**Question.** An undoped AlGaN barrier on GaN, 25 nm thick with 20 percent Al, is recessed under the gate by atomic layer etching. Find the threshold shift per cycle and the threshold voltage after 10 cycles.

**Model data (all assumed).** Etch depth per cycle $h$ = 0.5 nm; net positive polarisation charge at the AlGaN/GaN interface $\sigma/e$ = 10¹³ cm⁻²; relative permittivity 9; gate barrier $\phi_B$ = 1 V; band offset $\Delta E_c$ = 0.3 eV. Etching leaves these values unchanged and adds no charge.

**Charge balance.** Let $z$ run from the gate ($z=0$) to the interface ($z=d$), and let $e>0$. The electrons, of areal density $n_s$, form a sheet at the interface, and the field in the GaN below is zero. Gauss's law gives the barrier field $E=-(\sigma-en_s)/\varepsilon$. Since $dE_c/dz=eE$, the conduction band edge falls by $e(\sigma-en_s)d/\varepsilon$ across the barrier, then by $\Delta E_c$ at the interface. It starts at $e(\phi_B-V_G)$ above the GaN Fermi level and is taken to end at that level:

$$\phi_B-V_G-\frac{(\sigma-en_s)d}{\varepsilon}-\frac{\Delta E_c}{e}=0 .$$

With $U=\phi_B-\Delta E_c/e$ this becomes

$$en_s=\sigma-\frac{\varepsilon}{d}(U-V_G).\qquad(1)$$

Threshold means $n_s=0$, so

$$V_{th}=U-\frac{\sigma d}{\varepsilon},\qquad en_s=\frac{\varepsilon}{d}(V_G-V_{th}).\qquad(2)$$

## Wrong attempt

*This attempt is wrong.*

1. By (2), the slope of $V_{th}$ against thickness is $-\sigma/\varepsilon$.
2. One cycle changes the thickness by $h$, so $\Delta V_{th}=-\sigma h/\varepsilon$ = −0.101 V.
3. After 10 cycles the threshold moves from −4.33 V to −5.33 V.

## Symptom

At $V_G=0$, equation (1) with $U>0$ requires $en_s<\sigma$. Putting the wrong threshold and the recessed thickness of 20 nm into (2) gives $n_s$ = 1.33 × 10¹³ cm⁻², which exceeds $\sigma/e$ = 10¹³ cm⁻². The answer contradicts the charge balance from which it started.

## Faulty line

Line 2 is faulty. The slope in line 1 is correct, but etching removes material: the change in thickness is $-h$, not $+h$.

## Mended derivation

Subtract the threshold before the cycle from the threshold after it:

$$\Delta V_{th}=\left[U-\frac{\sigma(d-h)}{\varepsilon}\right]-\left[U-\frac{\sigma d}{\varepsilon}\right]=+\frac{\sigma h}{\varepsilon}.$$

Each cycle therefore shifts the threshold by **+0.101 V**. After 10 cycles it is **−3.32 V**.

The sign agrees with depletion of the electron gas. At $V_G=0$, equation (1) gives

$$\frac{\partial n_s}{\partial d}=\frac{\varepsilon U}{e\,d^2}>0,$$

so thinning lowers $n_s$, here from 8.61 × 10¹² to 8.26 × 10¹² cm⁻².

## Size of the error

The wrong shift minus the right one is $-2\sigma h/\varepsilon$ per cycle.

The threshold voltage $V_{th}$ is plotted against the number of etch cycles for an initial barrier thickness of 25 nm, with $h$ = 0.5 nm and $\sigma/e$ = 10¹³ cm⁻² held fixed. Both lines start at the unetched value of −4.33 V; the right one rises and the wrong one falls equally fast, so the gap between them widens with every cycle.

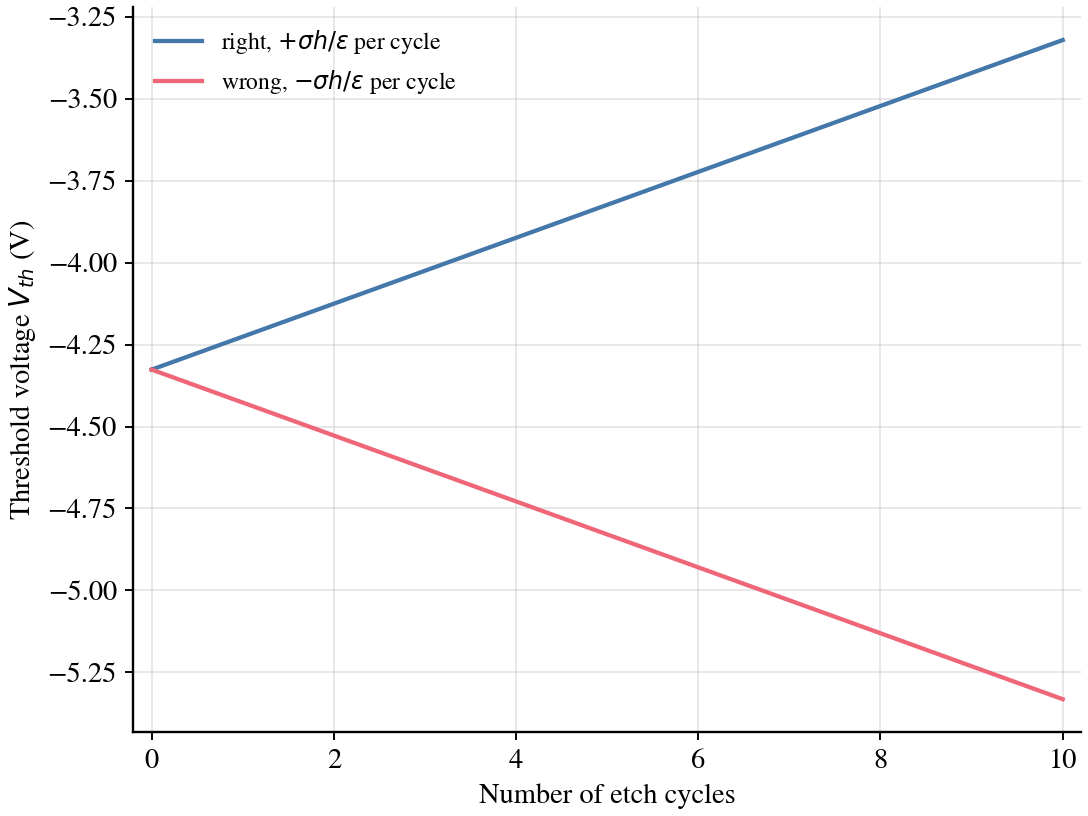

| Quantity | Wrong (V) | Right (V) | Wrong − right (V) |
|---|---:|---:|---:|
| Shift per cycle | −0.101 | 0.101 | −0.201 |
| Threshold after 10 cycles | −5.33 | −3.32 | −2.01 |

These voltages belong to the model with the assumed data.